# Why a neutral defect can still have a shifted level

A crystal defect is calculated in a 40 Å box that repeats in every direction, with a uniform background charge to keep each box neutral. The copies and the background disturb the energy, and $E_{\rm corr}$ is what must be added to recover a single defect. The curves follow a leading-order formula for a model crystal. Its electrons alone weaken electric fields 5 times; electrons and relaxed ions together weaken them 10 times.

Adding an electron lowers the charge $q$. The correction to the energy level of an electron held at the defect is therefore minus the slope of the blue curve.

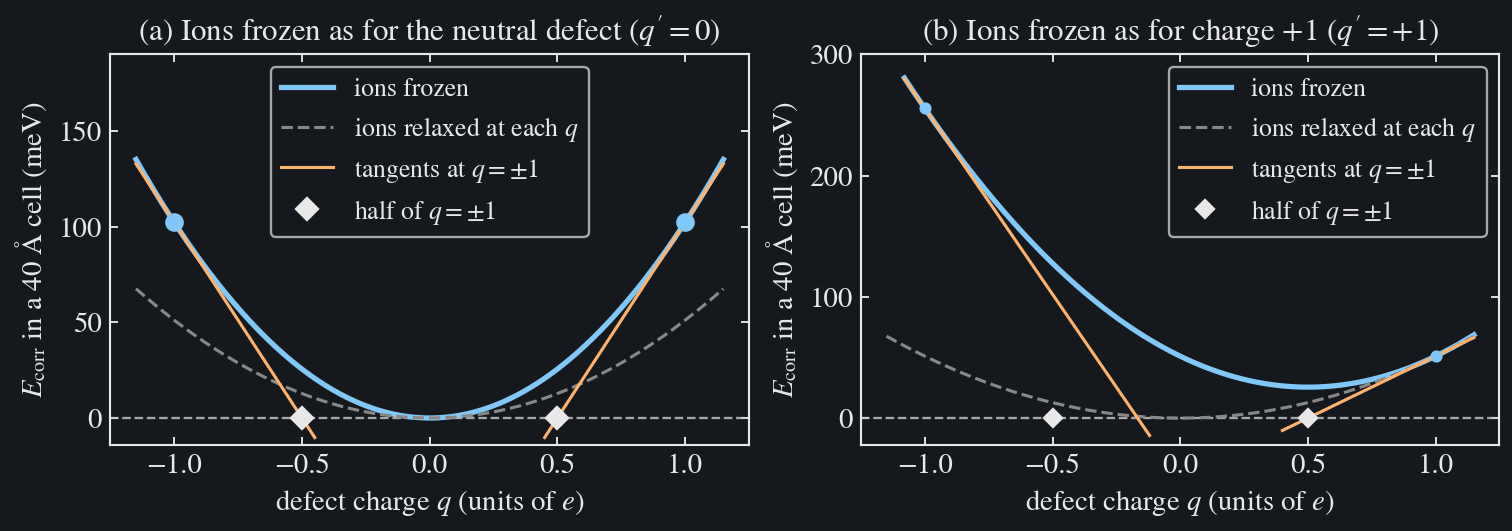

**Mateus:** The level correction vanishes when the defect is neutral. No charge, no disturbance from the copies. Both panels must show that.

**Ngozi:** I say only panel (a) does. In (b) it vanishes at another charge.

**Mateus:** Where?

**Ngozi:** Find the bottom of the blue valley in (b). The slope is zero there. Now go to $q=0$ and look at the curve again.

**Mateus:** It's still going downhill. All right, the neutral defect does need a level correction. But what is left to disturb it?

**Ngozi:** The ions. They were frozen in the positions they took up around a charge of $+1$. Remove that charge, and their displacements remain, in every copy.

**Mateus:** Can we work out how much they contribute?

**Ngozi:** With charge $+1$ and relaxed ions, the screened charge is $1/10$. Electrons alone would leave $1/5$. So the ions supply $-1/10$, and once frozen they keep supplying it. For any $q$, the total is

$$\frac{q}{5}-\frac{1}{10}.$$

**Mateus:** Setting that to zero gives me the charge at the bottom of your valley. It matches. At $q=-1$, though, the total is $-3/10$, against $+1/10$ at $q=+1$. The left tangent should be three times as steep.

**Ngozi:** Test it. Each orange line runs from a blue dot down to the zero line.

**Mateus:** The left one drops about 250 meV over 0.83 charge units, so its slope is roughly $-300$ meV per unit. The right one drops about 50 over 0.5, which gives $+100$. Three to one, with opposite signs.

**Ngozi:** And the slope of a parabola changes evenly, so at $q=0$ it is halfway between those two.

**Mateus:** That's $-100$. The neutral defect's level must be raised by about 100 meV. But at the valley bottom the blue curve is still above zero.

**Ngozi:** There the electron's level needs no correction, but the total energy does. The displaced ions have a share of their own in it. And that charge means a fractional number of electrons, which the calculation allows but a single real defect doesn't hold.

**Mateus:** And if we let the ions go?

**Ngozi:** Then they adjust to each charge, and you follow the grey dashed curve. See where its bottom lies.

**Mateus:** So my rule holds when the ions can forget the old charge.